# Appendix A. Charge-sharing droop and the local decoupling requirement

## A.1 Circuit, conventions and statement

A local reservoir of capacitance $C_d$ lies between a power rail and ground. A load of capacitance $C_s$ lies between a load node and ground, and a switch joins the load node to the rail. Both capacitances are positive and independent of voltage and time. Ground is a single equipotential and defines the zero of voltage. Neither capacitor leaks, and the load node has no conducting path to ground during the event.

The rail voltage is $v_d(t)$ and the load voltage is $v_s(t)$. The switch closes at $t=0$. Just before that instant $v_d=V>0$, $v_s=0$, and no current flows. The fractional droop is measured at the reservoir and is counted positive when the rail falls:

$$\delta(t)=\frac{V-v_d(t)}{V}. \tag{A1}$$

The total and the series capacitance are written

$$C_t=C_d+C_s,\qquad C_r=\frac{C_dC_s}{C_d+C_s},\qquad \frac{1}{C_r}=\frac{1}{C_d}+\frac{1}{C_s}. \tag{A2}$$

The result to be derived has two parts. When the supply delivers no charge during the sharing, the droop settles at

$$\delta_*=\frac{C_s}{C_s+C_d}, \tag{A3}$$

and this droop is no larger than a limit $x$, with $0<x<1$, when

$$C_d\ \ge\ C_s\,\frac{1-x}{x}. \tag{A4}$$

The worked case is a model bank of clock buffers whose outputs start at zero and are connected to the rail together. Its total switched capacitance is $C_s$ = 10 pF and its droop limit is $x$ = 5 %. The rail voltage is an assumed parameter of the model, $V$ = 0.8 V.

## A.2 First derivation: least electrostatic energy at fixed charge

### The charge constraint

Take the supply to be disconnected during the event. Draw a closed surface that encloses the switch and the ungrounded plate of each capacitor, and that passes through the two dielectrics. No conduction current crosses this surface. By conservation of charge, the enclosed charge therefore keeps its initial value $Q=C_dV$.

The connection between the capacitors is taken to hold no net charge. A single variable then fixes the state of both capacitors, namely the charge $q$ that has passed from the reservoir to the load. The reservoir holds $Q-q$, the load holds $q$, and

$$v_d=V-\frac{q}{C_d},\qquad v_s=\frac{q}{C_s},\qquad \delta=\frac{q}{C_dV}. \tag{A5}$$

### The energy and its minimum

Bringing a charge $q$ onto a linear capacitor $C$ takes the work $\int_0^q (q'/C)\,dq'=q^2/2C$. The electrostatic energy of the pair is thus

$$U(q)=\frac{(Q-q)^2}{2C_d}+\frac{q^2}{2C_s}=\frac{1}{2}C_dV^2-Vq+\frac{q^2}{2C_r}, \tag{A6}$$

where the second form follows from $Q=C_dV$ and (A2). Completing the square in $q$ leaves the constant $\tfrac12(C_d-C_r)V^2$. Since $C_d-C_r=C_d^2/C_t$, the energy becomes

$$U(q)=\frac{Q^2}{2C_t}+\frac{(q-C_rV)^2}{2C_r}. \tag{A7}$$

Once the switch is closed, the two ungrounded plates form one conductor. Assume that the connection dissipates energy and that the charges come to rest. Thomson's theorem states that, for fixed conductors in linear dielectrics, the equilibrium distribution of a given charge is the one of least electrostatic energy. The first term of (A7) does not depend on $q$, and the second is a square with a positive coefficient. The minimum is therefore unique and lies at $q_*=C_rV$. Inserting this charge in (A5) gives

$$v_d=V-\frac{C_rV}{C_d}=\frac{C_d}{C_t}V,\qquad v_s=\frac{C_rV}{C_s}=\frac{C_d}{C_t}V. \tag{A8}$$

The two voltages are equal as a consequence of the minimum, and their common value is denoted $V_f$. The droop at the minimum is $q_*/(C_dV)=C_r/C_d=C_s/C_t$, which is (A3).

### The requirement on the reservoir

The condition $\delta_*\le x$ reads $C_s/(C_s+C_d)\le x$. Multiplication by the positive quantity $C_s+C_d$ gives $C_s(1-x)\le xC_d$, and division by $x>0$ gives (A4). Each step can be reversed, so (A4) is both necessary and sufficient for the settled droop to meet the limit. The voltage $V$ has cancelled: the requirement fixes the ratio $C_d/C_s$.

### A load made of many buffers

Let the load consist of separate capacitances $C_1,\dots,C_N$ with sum $C_s$, and label the reservoir $C_0=C_d$. The charges $q_n$ on these $N+1$ capacitors add up to $Q$. The Cauchy–Schwarz inequality gives

$$Q^2=\left(\sum_{n=0}^{N}\sqrt{C_n}\,\frac{q_n}{\sqrt{C_n}}\right)^2\le C_t\sum_{n=0}^{N}\frac{q_n^2}{C_n}=2C_tU .$$

Equality holds when $q_n/C_n$ has the same value for every $n$, and the charge constraint fixes that value at $Q/C_t=V_f$. The settled droop of a bank thus depends on the sum of its capacitances and is independent of how that sum is divided among the buffers.

### Energy lost and a bound on the transient

Return to the single load. By (A7), the energy given up between the initial state $q=0$ and the minimum is

$$W=U(0)-U(q_*)=\frac12\,C_rV^2 . \tag{A9}$$

No property of the connection enters this value.

Suppose further that the connection is passive and stores no energy at $t=0$. The energy it has absorbed up to any later time is then non-negative, so $U(q(t))\le U(0)$. By (A7) this means $(q-q_*)^2\le q_*^2$, or $0\le q\le 2q_*$. In terms of the droop,

$$0\le\delta(t)\le 2\delta_* . \tag{A10}$$

Solving $2\delta_*\le x$ by the same steps as before gives

$$C_d\ \ge\ C_s\,\frac{2-x}{x}. \tag{A11}$$

This condition is sufficient to keep the instantaneous droop within $x$ for any such connection.

### Values for the buffer bank

For the given load and limit, (A4) requires $C_d/C_s\ge$ 19, so the smallest reservoir is **190 pF**. With this reservoir and the assumed rail voltage, the model rail falls by 40 mV to $V_f$ = 0.760 V. The charge transferred is 7.60 pC, the series capacitance is 9.50 pF, and the energy lost is 3.04 pJ. The sufficient condition (A11) asks for 390 pF.

## A.3 Second derivation: the network transient by Laplace transform

### Network equations

Represent the closed switch by a constant resistance $R>0$, carrying a current $i$ from the rail to the load. Keep the supply in the circuit as an ideal source of voltage $V$, joined to the rail through an inductance $L_p>0$ in series with a resistance $R_p\ge0$. The supply current $i_p$ is positive when it flows into the rail. Kirchhoff's laws for this lumped network are

$$C_d\frac{dv_d}{dt}=i_p-i,\qquad C_s\frac{dv_s}{dt}=i,\qquad Ri=v_d-v_s,\qquad L_p\frac{di_p}{dt}+R_pi_p=V-v_d . \tag{A12}$$

The initial values are $\delta(0)=0$, $v_s(0)=0$ and $i_p(0)=0$.

### Transform and solution

Define the transform by $\hat f(s)=\int_0^\infty f(t)e^{-st}\,dt$, with $\operatorname{Re}s>0$. From (A1), $\hat v_d=V(1/s-\hat\delta)$. The second equation of (A12) gives $\hat v_s=\hat\imath/(sC_s)$, and the third then gives the switch current:

$$\hat\imath=\frac{VC_s\,(1-s\hat\delta)}{1+sRC_s}.$$

The first equation of (A12) transforms to $sC_dV\hat\delta=\hat\imath-\hat\imath_p$. Insert the switch current, multiply by $(1+sRC_s)/V$, and collect the terms in $\hat\delta$. Their coefficient is $sC_d(1+sRC_s)+sC_s$, which equals $sC_t(1+sRC_r)$. Hence

$$sC_t(1+s\tau)\,\hat\delta=C_s-(1+sRC_s)\,\frac{\hat\imath_p}{V},\qquad \tau=RC_r . \tag{A13}$$

The droop separates into a part driven by the load and a part driven by the supply current:

$$\hat\delta=\hat\delta_0-\hat g\,\frac{\hat\imath_p}{V},\qquad \hat\delta_0=\frac{C_s}{sC_t(1+s\tau)},\qquad \hat g=\frac{1+sRC_s}{sC_t(1+s\tau)} . \tag{A14}$$

### The droop without supply current

With the supply branch open, $i_p=0$ and the droop is $\delta_0$. Its transform has simple poles at $s=0$ and $s=-1/\tau$, and partial fractions give

$$\hat\delta_0=\frac{C_s}{C_t}\left(\frac1s-\frac{1}{s+1/\tau}\right),\qquad \delta_0(t)=\frac{C_s}{C_t}\left(1-e^{-t/\tau}\right). \tag{A15}$$

The droop rises monotonically from zero to the limit $C_s/C_t$, which is (A3). The resistance sets the time constant and is absent from the limit. Because this limit is the least upper bound of $\delta_0(t)$, the demand that $\delta_0(t)\le x$ at all times is equivalent to $C_t/C_s\ge1/x$. Subtracting 1 from both sides gives $C_d/C_s\ge(1-x)/x$, which is (A4).

The switch current is $i=C_dV\,d\delta_0/dt=(V/R)e^{-t/\tau}$. It carries the total charge $V\tau/R=C_rV$ and produces the heat

$$\int_0^\infty Ri^2\,dt=\frac{V^2\tau}{2R}=\frac12\,C_rV^2 .$$

These values equal the charge $q_*$ and the energy $W$ of the first derivation.

### The time before the supply responds

Now restore the supply branch. The function $\hat g$ has residue $1/C_t$ at $s=0$. Since $RC_s/\tau=C_t/C_d$, its residue at $s=-1/\tau$ is $1/C_d-1/C_t$. The convolution theorem turns (A14) into

$$\delta(t)=\delta_0(t)-\frac1V\int_0^t g(t-t')\,i_p(t')\,dt',\qquad g(t)=\frac1{C_t}+\left(\frac1{C_d}-\frac1{C_t}\right)e^{-t/\tau}. \tag{A16}$$

The kernel obeys $0<g(t)\le1/C_d$ for $t\ge0$. The last equation of (A12), integrated from $i_p(0)=0$, gives

$$i_p(t)=\frac{V}{L_p}\int_0^t e^{-R_p(t-t')/L_p}\,\delta(t')\,dt' . \tag{A17}$$

The droop starts with the positive slope $1/(RC_d)$. Call the interval from $t=0$ to its first return to zero the first excursion; if there is no return, the interval is unbounded. Within it $\delta\ge0$, so (A17) gives $i_p\ge0$, and (A16) then gives $\delta\le\delta_0<\delta_*$.

Putting this upper bound back into (A17), where the exponential is at most 1, gives $i_p\le V\delta_*t/L_p$. With $g\le1/C_d$, the term subtracted in (A16) is then at most $\delta_*t^2/(2L_pC_d)$. Throughout the first excursion, therefore,

$$\delta_*\left(1-e^{-t/\tau}-\frac{t^2}{2L_pC_d}\right)\le\delta(t)\le\delta_*\left(1-e^{-t/\tau}\right). \tag{A18}$$

The bracket on the left is concave, vanishes at $t=0$, rises at first and tends to $-\infty$. It therefore has a single positive zero $t_0$. The first excursion lasts at least until $t_0$, since an earlier return to zero would contradict the lower bound.

Choose a fractional tolerance $\eta$ with $0<\eta<1$. Each of the two subtracted terms in the left bracket is at most $\eta/2$ when

$$\tau\ln\frac{2}{\eta}\ \le\ t\ \le\ \sqrt{\eta L_pC_d}\,. \tag{A19}$$

At such times $(1-\eta)\delta_*\le\delta(t)\le\delta_*$. This window defines "before the supply responds": the sharing is complete, and the supply is still without effect, to within the stated tolerance. For any $\eta$ the window exists once $L_pC_d/\tau^2$ is large enough. Thus (A4) is sufficient for the first excursion at any $L_p$, and it becomes necessary as $L_p\to\infty$.

### The full response of the buffer bank

The transform of (A17) is $\hat\imath_p=V\hat\delta/(R_p+sL_p)$. Insert it in (A13) and introduce the dimensionless quantities $p=s\tau$, $\rho=R_p\tau/L_p$, $\varepsilon=\tau^2/(L_pC_t)$ and $k=C_t/C_d$. Then

$$\hat\delta=\delta_*\tau\,\frac{p+\rho}{P(p)},\qquad P(p)=p(p+1)(p+\rho)+\varepsilon(1+kp).$$

When the three roots $p_n$ of $P$ are distinct, inversion by residues gives

$$\delta(t)=\delta_*\sum_{n=1}^{3}\frac{p_n+\rho}{P'(p_n)}\,e^{p_nt/\tau}. \tag{A20}$$

Take the reservoir of 190 pF with the assumed model parameters $R$ = 1 Ω, $L_p$ = 1 nH and $R_p$ = 0.5 Ω. Then $\tau$ = 9.50 ps and $t_0$ = 616 ps, and $P$ has one real root and a complex-conjugate pair. The table compares (A20) with the two bounds of (A18).

| $t$ (ps) | Lower bound (%) | Full response (%) | Upper bound (%) |
|---|---|---|---|
| 20 | 4.386 | 4.389 | 4.391 |
| 50 | 4.941 | 4.952 | 4.974 |
| 100 | 4.868 | 4.897 | 5.000 |
| 200 | 4.474 | 4.564 | 5.000 |

The model droop reaches its first maximum, 4.96 %, at 57.8 ps, and this maximum is below the limit. For a tolerance of $\eta$ = 2 %, the window (A19) extends from 43.7 ps to 61.6 ps.

## A.4 What each route assumes

### Premises common to both

Both routes use two constant, leak-free capacitances with a common ground, a reservoir that starts at $V$ and a load that starts at zero. Both treat the reservoir as one lumped element at the node where the droop is measured. Both rest on conservation of charge: the first applies it to one closed surface over the whole event, and the second applies it to each node at each instant.

Both also describe a single event. Suppose that the load is repeatedly disconnected, emptied to ground and reconnected, with no recharging of the reservoir. Because (A3) is independent of the starting voltage, each completed sharing multiplies the rail voltage by $1-\delta_*$. After $n$ connections the droop from the original voltage is $1-(1-\delta_*)^n$. For the bank with its smallest reservoir, the second connection brings the droop to 9.75 %, above the limit. Applying (A4) to each clock edge therefore carries the premise that the rail has been restored to $V$ between edges.

### Premises of the first route

The first route assumes that the supply delivers no charge, that the connection holds no net charge, and that dissipation brings the system to electrostatic equilibrium. It uses no relation between the current and the voltage of the connection. Its settled droop consequently holds for a nonlinear or time-dependent switch, for a connection with inductance, and for any division of the load among buffers, provided that equilibrium is reached.

Time does not appear in the minimisation, so isolation from the supply enters this route as a premise. The route makes (A4) a condition on the settled droop. With the added premise of a passive connection that starts without stored energy, it bounds the instantaneous droop by (A10).

### Premises of the second route

The second route assumes a lumped linear network: a constant resistance for the switch, and a series resistance and inductance for the supply path, with no initial current. It uses neither an energy principle nor a premise of equilibrium. The approach to a settled value follows from the pole at $s=-1/\tau$, and the interval in which the supply may be omitted follows from (A18).

A bank of branches with resistances $R_n$ and capacitances $C_n$ has the admittance $\sum_{n=1}^{N} sC_n/(1+sR_nC_n)$. When all the products $R_nC_n$ are equal, this sum is $sC_s/(1+sRC_s)$, with $RC_s$ equal to the common product. Representing the bank by a single branch thus assumes a common time constant and simultaneous switching.

The monotonic rise in (A15) rests on the absence of inductance between reservoir and load. To see what this premise contributes, open the supply branch and put an inductance $\ell$, with no initial current, in series with $R$. Replacing $R$ by $R+s\ell$ in (A13) gives

$$\hat\delta=\frac{\delta_*}{s\,(1+sRC_r+s^2\ell C_r)},\qquad \omega_0=\frac1{\sqrt{\ell C_r}},\qquad \zeta=\frac R2\sqrt{\frac{C_r}{\ell}}, \tag{A21}$$

where $\omega_0$ is the natural angular frequency and $\zeta$ is the damping ratio. For $\zeta\ge1$ both roots of the quadratic are real and negative. The slope $d\delta/dt$ is then a positive multiple of the convolution of two decaying exponentials, so the droop still rises monotonically to $\delta_*$.

For $0<\zeta<1$, with $\omega_1=\omega_0\sqrt{1-\zeta^2}$, inversion gives

$$\delta(t)=\delta_*\left[1-e^{-\zeta\omega_0t}\left(\cos\omega_1t+\frac{\zeta}{\sqrt{1-\zeta^2}}\sin\omega_1t\right)\right].$$

The slope is proportional to $e^{-\zeta\omega_0t}\sin\omega_1t$. The first and largest maximum therefore lies at $t=\pi/\omega_1$ and has the value

$$\delta_{\max}=\delta_*\left[1+\exp\left(-\frac{\pi\zeta}{\sqrt{1-\zeta^2}}\right)\right]. \tag{A22}$$

The settled value remains $\delta_*$, as the first route requires. As $\zeta\to0$ the maximum tends to $2\delta_*$, so the upper bound in (A10) cannot be lowered for passive connections as a class.

The condition $\zeta\ge1$ is $\ell\le R^2C_r/4$, which for the model bank is $\ell\le$ 2.38 pH. An assumed inductance of 10 pH gives $\zeta$ = 0.487 and a maximum droop of 5.87 %, above the limit. Increasing $C_d$ lowers $\delta_*$ and raises $\zeta$, so $\delta_{\max}$ falls monotonically. Solving $\delta_{\max}=x$ for this model gives $C_d$ = 224 pF, between the 190 pF of (A4) and the 390 pF of (A11).

How large must the reservoir be under each premise about the connection? The figure plots the settled droop $\delta_*$, the ringing maximum $\delta_{\max}$ and the passive bound $2\delta_*$ against $C_d$, with the supply isolated and with $C_s$ = 10 pF, $R$ = 1 Ω and $\ell$ = 10 pH held fixed. Each curve falls through the limit $x$ = 5 % at the smallest reservoir that its condition allows, and $\delta_{\max}$ stays between the other two, closer to the settled droop.

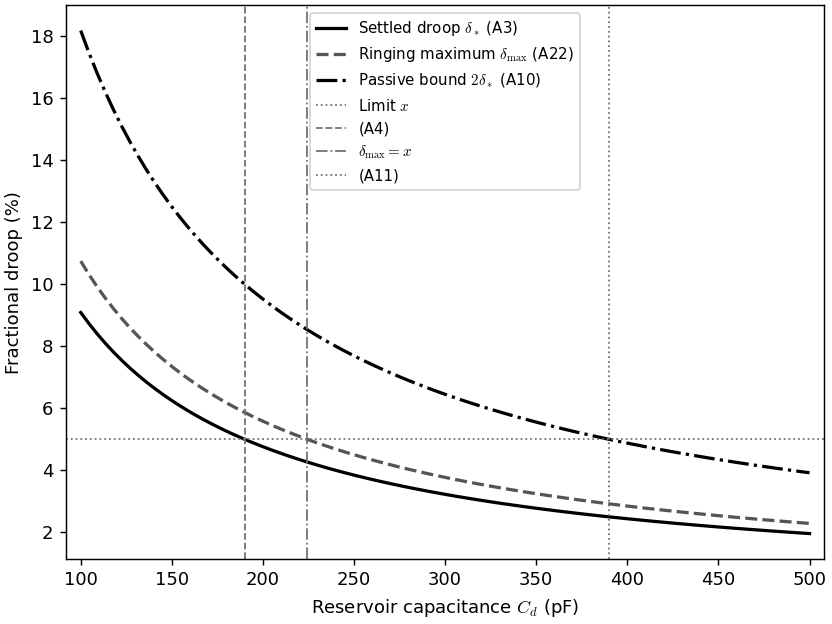

With the supply isolated, (A4) is thus necessary and sufficient for the settled droop under the premises of the first route. It is necessary and sufficient for the droop at every instant under the further premise that the connection is a constant resistance with series inductance no larger than $R^2C_r/4$.